# Spin-flip waves in a model CdMnTe quantum well: the Leggett–Rice effect

## Problem

The conduction electrons of a CdMnTe quantum well are modelled as an isotropic two-dimensional Fermi liquid in a single subband. A magnetic field in the plane of the well polarises the Mn spins, which are treated as a static, uniform background. The field and the exchange coupling to this background together give each electron the bare spin energy $-\tfrac12\hbar\omega_L\sigma_z$, with $\omega_L>0$, so that the majority spin points along $+\hat{\mathbf z}$. The model has no orbital coupling to the field, no spin–orbit coupling and no spin relaxation. Spin components are labelled $x,y,z$ and positions in the well $x_1,x_2$. Repeated spatial indices are summed.

The spin-dependent quasiparticle interaction, multiplied by the density of states $N_0$ of both spins, is

$$F^a(\theta-\theta')=F_0^a+F_1^a\cos(\theta-\theta'),$$

where $\theta$ and $\theta'$ are the directions of two momenta on the Fermi circle. Collisions conserve spin and relax the anisotropic part of the deviation from local equilibrium with a single time $\tau_D$, which is independent of the spin direction and of $\omega_L$.

All parameters in the table are assumed, and the results are those of the model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Sheet density | $n$ | 3 × 10¹¹ cm⁻² |
| Quasiparticle mass | $m^*/m_e$ | 0.1 |
| Bare spin splitting | $\hbar\omega_L$ | 0.8 meV |
| Isotropic Landau parameter | $F_0^a$ | −0.3 |
| First-harmonic Landau parameter | $F_1^a$ | −0.1 |
| Collision time | $\tau_D$ | 5 ps |

The temperature is $T$ = 1.5 K. A spin-flip wave, that is, a small precessing transverse spin density, is excited with wave number $q$ = 10⁴ cm⁻¹.

**(a)** Find the equilibrium spin density and the quasiparticle spin splitting.

**(b)** Derive the spin current carried by a slowly varying spin density.

**(c)** Find the complex diffusion coefficient of the transverse spin, and the frequency shift and damping of the wave to order $q^2$.

**(d)** Keep all angular harmonics of the distribution and find the error of the results of (c) at the given $q$.

**(e)** Find the bare splitting at which the coefficient of the $q^2$ shift is largest, and the limit of the dispersion for long collision times.

## Solution

### Kinetic equation

Write the quasiparticle distribution and energy as matrices in spin space,

$$\hat n_{\mathbf p}=n^0_p+\mathbf m_{\mathbf p}\cdot\boldsymbol\sigma,\qquad \hat\epsilon_{\mathbf p}=\epsilon_p+\mathbf h_{\mathbf p}\cdot\boldsymbol\sigma,$$

where $n^0$ is the Fermi function and $\boldsymbol\sigma$ is the vector of Pauli matrices. We take $k_BT$, $|\mathbf h|$ and $\hbar\omega$ small compared with $E_F=\hbar^2k_F^2/2m^*$, and $q\ll k_F$. Under these conditions the Landau–Silin kinetic equation applies. Its gradient terms are kept to first order in $\mathbf m$ and $\mathbf h$, and its commutator is kept in full:

$$-\frac{i}{\hbar}[\hat\epsilon,\hat n]=\frac{2}{\hbar}(\mathbf h\times\mathbf m)\cdot\boldsymbol\sigma .$$

With $\mathbf v$ the quasiparticle velocity, the spin part of the equation is

$$\partial_t\mathbf m+v_i\,\partial_i\left(\mathbf m-\frac{\partial n^0}{\partial\epsilon}\,\mathbf h\right)=\frac{2}{\hbar}\,\mathbf h\times\mathbf m+(\partial_t\mathbf m)_{\rm coll}.$$

Integrate over energy, evaluating $\mathbf v$ and $\mathbf h$ on the Fermi circle, and define $\boldsymbol\nu(\theta)=\int\mathbf m\,d\epsilon$, which has the dimension of energy. Local equilibrium means $\mathbf m=(\partial n^0/\partial\epsilon)\mathbf h$, or $\boldsymbol\nu=-\mathbf h$. The deviation from it is therefore $\bar{\boldsymbol\nu}=\boldsymbol\nu+\mathbf h$. With $\mathbf e=(\cos\theta,\sin\theta)$, and with angular brackets for the average over directions,

$$\partial_t\boldsymbol\nu+v_Fe_i\,\partial_i\bar{\boldsymbol\nu}=\frac{2}{\hbar}\,\mathbf h\times\boldsymbol\nu-\frac{\bar{\boldsymbol\nu}-\langle\bar{\boldsymbol\nu}\rangle}{\tau_D},\tag{1}$$

$$\mathbf h(\theta)=-\tfrac12\hbar\omega_L\hat{\mathbf z}+\big\langle F^a(\theta-\theta')\,\boldsymbol\nu(\theta')\big\rangle_{\theta'}.\tag{2}$$

The second term of (2) is the exchange field of the electrons. The spin density is $\mathbf M=N_0\langle\boldsymbol\nu\rangle$, with $N_0=m^*/\pi\hbar^2$, and is normalised so that $M_z=n_\uparrow-n_\downarrow$.

Since $\langle\cos^2\theta\rangle=\tfrac12$ on a circle, the interaction multiplies the isotropic part of $\boldsymbol\nu$ by $F_0^a$ and its first harmonic by $F_1^a/2$. We abbreviate

$$a=1+F_0^a,\qquad b=1+\tfrac12F_1^a,$$

so that $a$ = 0.70 and $b$ = 0.95.

### (a) Equilibrium

The density and mass give

- $k_F=\sqrt{2\pi n}$ = 1.37 × 10⁶ cm⁻¹,
- $v_F=\hbar k_F/m^*$ = 1.59 × 10⁷ cm/s,
- $E_F$ = 7.18 meV,
- $N_0=n/E_F$ = 4.18 × 10¹⁰ meV⁻¹ cm⁻².

The bare precession frequency is $\omega_L$ = 1.22 ps⁻¹.

In equilibrium $\boldsymbol\nu=-\mathbf h=\nu_{\rm eq}\hat{\mathbf z}$ is isotropic, and (2) gives $\nu_{\rm eq}=\tfrac12\hbar\omega_L-F_0^a\nu_{\rm eq}$. The quasiparticle spin splitting $\hbar\Omega=2\nu_{\rm eq}$ and the spin density follow from

$$\Omega=\frac{\omega_L}{a},\qquad M_0=\frac{N_0\hbar\omega_L}{2a}.\tag{3}$$

Their values are $\hbar\Omega$ = 1.14 meV and $M_0$ = 2.39 × 10¹⁰ cm⁻².

The parameters taken as small in the kinetic equation are the polarisation $M_0/n=|\mathbf h|/E_F$ = 0.080, together with $\hbar\omega_L/E_F$ = 0.11, $k_BT/E_F$ = 0.018 and $q/k_F$ = 0.0073.

### (b) The spin current

Average (1) over directions. The collision term vanishes. The exchange torque vanishes too, because $F^a(\theta-\theta')$ is symmetric and $\boldsymbol\nu(\theta')\times\boldsymbol\nu(\theta)$ is antisymmetric under interchange of the two angles. What remains is the continuity equation

$$\partial_t\mathbf M+\omega_L\hat{\mathbf z}\times\mathbf M+\partial_i\mathbf J_i=0,\qquad \mathbf J_i=N_0v_F\langle e_i\bar{\boldsymbol\nu}\rangle.\tag{4}$$

A uniform spin density thus precesses at the bare frequency $\omega_L$, whatever the Landau parameters.

For slow spatial variation we keep the isotropic part and the first harmonic, $\boldsymbol\nu=\boldsymbol\nu_0+e_j\mathbf g_j$. For a small transverse wave, part (d) gives the condition for this truncation. Equation (2) becomes

$$\mathbf h=-\tfrac12\hbar\omega_L\hat{\mathbf z}+F_0^a\boldsymbol\nu_0+\tfrac12F_1^a\,e_j\mathbf g_j,$$

and $\langle e_ie_j\rangle=\tfrac12\delta_{ij}$ gives $\mathbf M=N_0\boldsymbol\nu_0$ and $\mathbf J_i=\tfrac12N_0v_Fb\,\mathbf g_i$.

Multiply (1) by $2e_i$ and average. The exchange part of $\mathbf h\times\boldsymbol\nu$ contributes

$$F_0^a\,\boldsymbol\nu_0\times\mathbf g_i+\tfrac12F_1^a\,\mathbf g_i\times\boldsymbol\nu_0=(a-b)\,\boldsymbol\nu_0\times\mathbf g_i .$$

The gradient term gives $av_F\partial_i\boldsymbol\nu_0$, and the collision term gives $-b\,\mathbf g_i/\tau_D$. After multiplication by $\tfrac12N_0v_Fb$,

$$\partial_t\mathbf J_i+\omega_L\hat{\mathbf z}\times\mathbf J_i+\tfrac12ab\,v_F^2\,\partial_i\mathbf M=\frac{2(a-b)}{\hbar N_0}\,\mathbf M\times\mathbf J_i-\frac{b}{\tau_D}\,\mathbf J_i.\tag{5}$$

The bare splitting rotates $\mathbf M$ and $\mathbf J_i$ at the same rate. The exchange field of the electrons exerts no torque in (4), but in (5) it makes the current precess about $\mathbf M$.

The first two terms of (5) are the time derivative in the frame that follows the bare precession. We drop them, taking the motion in that frame to be slow compared with the response of the current. This response has the rate $b/\tau_D$ along $\mathbf M$. Across $\mathbf M$ the precession adds to it, and part (d) gives the resulting condition. Multiplying the remaining terms by $\tau_D/b$, we obtain

$$\mathbf J_i-\mu\,\mathbf M\times\mathbf J_i=-D_0\,\partial_i\mathbf M,\tag{6}$$

$$D_0=\tfrac12av_F^2\tau_D,\qquad \mu=\frac{2(a-b)\tau_D}{\hbar N_0\,b}.\tag{7}$$

The coefficient $\mu$ is an area, so $\mu M$ is a pure number. To solve (6), take its scalar and vector products with $\mathbf M$:

$$\mathbf M\cdot\mathbf J_i=-D_0\,\mathbf M\cdot\partial_i\mathbf M,$$

$$\mathbf M\times\mathbf J_i=-D_0\,\mathbf M\times\partial_i\mathbf M+\mu\left[\mathbf M(\mathbf M\cdot\mathbf J_i)-M^2\mathbf J_i\right].$$

Inserting both into (6) gives the Leggett current,

$$\boxed{\;\mathbf J_i=-\frac{D_0}{1+\mu^2M^2}\left[\partial_i\mathbf M+\mu\,\mathbf M\times\partial_i\mathbf M+\mu^2\,\mathbf M\,(\mathbf M\cdot\partial_i\mathbf M)\right]\;}\tag{8}$$

If $\partial_i\mathbf M$ is parallel to $\mathbf M$, the bracket equals $(1+\mu^2M^2)\,\partial_i\mathbf M$, and the spin diffuses with the coefficient $D_0$. If $\partial_i\mathbf M$ is perpendicular to $\mathbf M$, the current is turned about $\mathbf M$ through the angle $\arctan\mu M$, and its magnitude is divided by $\sqrt{1+\mu^2M^2}$. This change of the transverse current is the Leggett–Rice effect.

With the data of the model,

$D_0$ = ½ × 0.70 × (1.59 × 10⁷ cm/s)² × 5.00 × 10⁻¹² s = 442 cm²/s,

and $\mu$ = −9.57 × 10⁻¹¹ cm².

### (c) The spin-flip wave

At the equilibrium polarisation (3), the density of states cancels from $\mu M_0$:

$$\mu M_0=-\xi,\qquad \xi=\lambda\,\omega_L\tau_D,\qquad \lambda=\frac{1}{1+F_0^a}-\frac{1}{1+F_1^a/2}.\tag{9}$$

The effect therefore vanishes if $F_0^a=F_1^a/2$. Here $\lambda$ = 0.376 is positive, and

$\xi$ = 0.376 × 1.22 ps⁻¹ × 5 ps = 2.28.

Linearise about $M_0\hat{\mathbf z}$, and write $V_+=V_x+iV_y$ for any spin vector, so that $(\hat{\mathbf z}\times\mathbf V)_+=iV_+$. The last term of (8) has no transverse part in first order. The other two give $J_{i+}=-D_{\rm eff}\,\partial_iM_+$, with

$$D_{\rm eff}=D_0\,\frac{1+i\mu M_0}{1+\mu^2M_0^2}=\frac{D_0}{1-i\mu M_0}=\frac{D_0}{1+i\xi}.\tag{10}$$

The combination $M_x-iM_y$ has the complex conjugate coefficient. Equation (4) now reads

$$\partial_tM_+=-i\omega_LM_++D_{\rm eff}\nabla^2M_+ .$$

For $M_+\propto e^{i(qx_1-\omega t)}$ it gives $\omega=\omega_L-iD_{\rm eff}q^2$, or

$$\boxed{\;\omega=\omega_L-Kq^2-iD_\perp q^2,\qquad K=\frac{D_0\,\xi}{1+\xi^2},\qquad D_\perp=\frac{D_0}{1+\xi^2}\;}\tag{11}$$

Because $\xi>0$, the wave disperses downward from $\omega_L$. The stiffness is $K$ = 162 cm²/s. The transverse diffusion coefficient is $D_\perp$ = 71.1 cm²/s, smaller than $D_0$ by the factor 6.22.

At the given wave number the downward shift $\Delta=Kq^2$ and the amplitude decay rate $\Gamma=D_\perp q^2$ are

$\Delta$ = 162 cm²/s × (10⁴ cm⁻¹)² = 1.62 × 10¹⁰ s⁻¹,

$\Gamma$ = 71.1 cm²/s × (10⁴ cm⁻¹)² = 7.11 × 10⁹ s⁻¹.

The wave has the energy $\hbar(\omega_L-\Delta)$ = 0.789 meV, and its amplitude falls by a factor $e$ in $1/\Gamma$ = 141 ps. The ratio $\Delta/\Gamma=\xi$ is independent of $q$ at this order, so the shift and the damping together determine $\mu M_0$ without knowledge of $D_0$.

### (d) All angular harmonics

Return to (1) and linearise it about $\boldsymbol\nu=-\mathbf h=\tfrac12\hbar\Omega\hat{\mathbf z}$. The torque becomes

$$\Omega\left(-\hat{\mathbf z}\times\delta\boldsymbol\nu+\delta\mathbf h\times\hat{\mathbf z}\right)=-\Omega\,\hat{\mathbf z}\times\bar{\boldsymbol\nu}.$$

Expand $\bar\nu_+=e^{i(qx_1-\omega t)}\sum_lw_le^{il\theta}$. By (2), the harmonics of $\nu_+$ are $w_l/a_l$, where $a_0=a$, $a_{\pm1}=b$ and $a_l=1$ for $|l|\ge2$. The factor $\cos\theta$ in the gradient term couples neighbouring harmonics:

$$\left[\frac{\omega}{a_l}-\Omega+\frac{i}{\tau_D}(1-\delta_{l0})\right]w_l=\frac{qv_F}{2}\,(w_{l-1}+w_{l+1}).\tag{12}$$

These equations are symmetric under $l\to-l$, and the mode that carries spin density is even, $w_{-l}=w_l$. For $l\ge2$ the bracket has the constant value $s=\omega-\Omega+i/\tau_D$. The solution that decays at large $l$ is then $w_{l+1}=rw_l$ for $l\ge1$, where $r+1/r=2s/qv_F$ and $|r|<1$. With the principal square root,

$$r=\frac{s}{qv_F}\left(1-\sqrt{1-\frac{q^2v_F^2}{s^2}}\right).$$

The equations for $l=0$ and $l=1$ become

$$\frac{\omega-\omega_L}{a}\,w_0=qv_F\,w_1,\qquad \left(\frac{\omega}{b}-\Omega+\frac{i}{\tau_D}-\frac{qv_Fr}{2}\right)w_1=\frac{qv_F}{2}\,w_0 .$$

Eliminate $w_1$ and use $\omega_L/b-\Omega=-\lambda\omega_L$:

$$\omega-\omega_L=\frac{\tfrac12a\,q^2v_F^2}{\dfrac{i}{\tau_D}(1+i\xi)+\dfrac{\omega-\omega_L}{b}-\dfrac{qv_Fr}{2}}.\tag{13}$$

For small $q$, $r\simeq qv_F/2s_0$, with $s_0=\omega_L-\Omega+i/\tau_D$. The last two terms of the denominator are thus of order $q^2$, and (13) reduces to (11) with an error of order $q^4$.

The second term of the denominator is the time derivative dropped from (5), and the third comes from the harmonics with $|l|\ge2$. Comparing each with the first gives the conditions for (11):

$$\eta_1=\frac{D_0q^2\tau_D}{b\,(1+\xi^2)}\ll1,\qquad \eta_2=\frac{q^2v_F^2\tau_D}{4|s_0|\sqrt{1+\xi^2}}\ll1 .$$

Here $\eta_1$ = 0.037 and $\eta_2$ = 0.023, although $qv_F\tau_D$ = 0.79. The precession enlarges the denominators of both parameters.

Iterating (13), with (11) as the starting value, gives the following shift and damping.

| Quantity | Order $q^2$, Eq. (11) | All harmonics, Eq. (13) |
|---|---|---|
| $\hbar\Delta=\hbar(\omega_L-\mathrm{Re}\,\omega)$, in meV | 0.01069 | 0.01064 |
| $\hbar\Gamma=-\hbar\,\mathrm{Im}\,\omega$, in meV | 0.00468 | 0.00452 |
| $1/\Gamma$, in ps | 141 | 146 |

Relative to (13), equation (11) overestimates the shift by 0.45 % and the damping by 3.6 %.

### (e) Dependence on splitting and collision time

At fixed $\tau_D$ and fixed Landau parameters, $D_0$ is constant and $\xi$ is proportional to $\omega_L$. By (11), $D_\perp$ decreases monotonically as the splitting grows, while

$$\frac{dK}{d\xi}=D_0\,\frac{1-\xi^2}{(1+\xi^2)^2}.$$

The stiffness is largest at $\xi=1$, that is, at the bare splitting $\hbar\omega_L=\hbar/\lambda\tau_D$ = 0.350 meV. There $K=D_\perp=D_0/2$ = 221 cm²/s. The splitting of the problem lies above this value, so raising it further lowers both $K$ and $D_\perp$.

The maximum at $\xi=1$ separates two regimes of (11), as the plot of $K$ and $D_\perp$ against the bare splitting shows for $\tau_D$ = 5 ps, $\lambda$ = 0.376 and $D_0$ = 442 cm²/s. Below 0.350 meV the damping exceeds the shift: $D_\perp$ falls from $D_0$, while $K$ rises from zero until the curves cross at $D_0/2$. Above this splitting the shift dominates, because for $\xi\gg1$ the stiffness falls only as $1/\omega_L$ and $D_\perp$ as $1/\omega_L^2$.

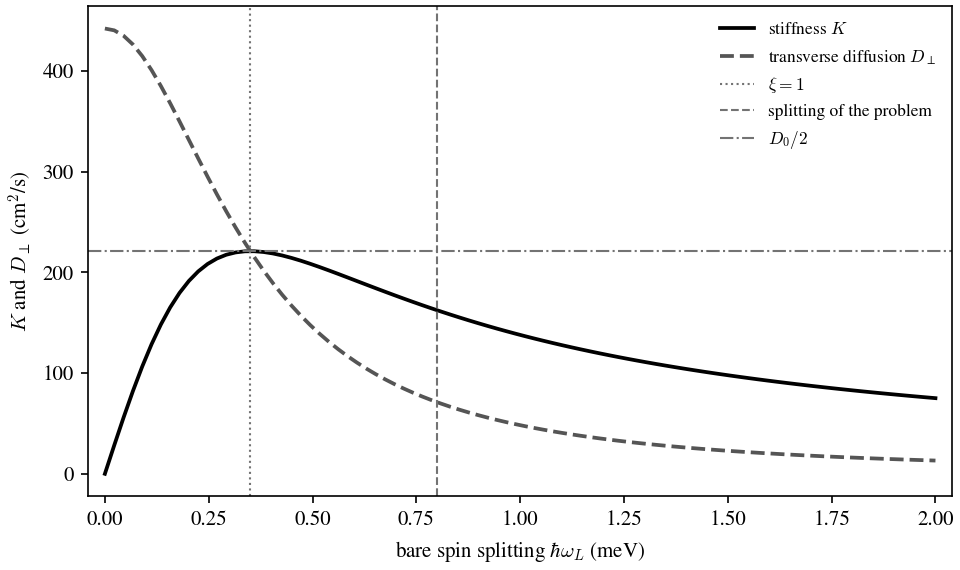

At fixed $\omega_L$, both $D_0$ and $\xi$ are proportional to $\tau_D$. For $\xi\gg1$, equation (11) gives

$$K\to K_\infty=\frac{a\,v_F^2}{2\lambda\omega_L},\qquad D_\perp\simeq\frac{a\,v_F^2}{2\lambda^2\omega_L^2\,\tau_D}.$$

The longitudinal coefficient $D_0$ grows with the collision time, whereas the transverse damping falls as $1/\tau_D$. To order $q^2$, the limit $\tau_D\to\infty$ is an undamped spin-flip wave with $\omega=\omega_L-K_\infty q^2$. For the model well $K_\infty$ = 194 cm²/s, and at $\tau_D$ = 5 ps the stiffness has reached the fraction $\xi^2/(1+\xi^2)$ = 0.84 of this limit.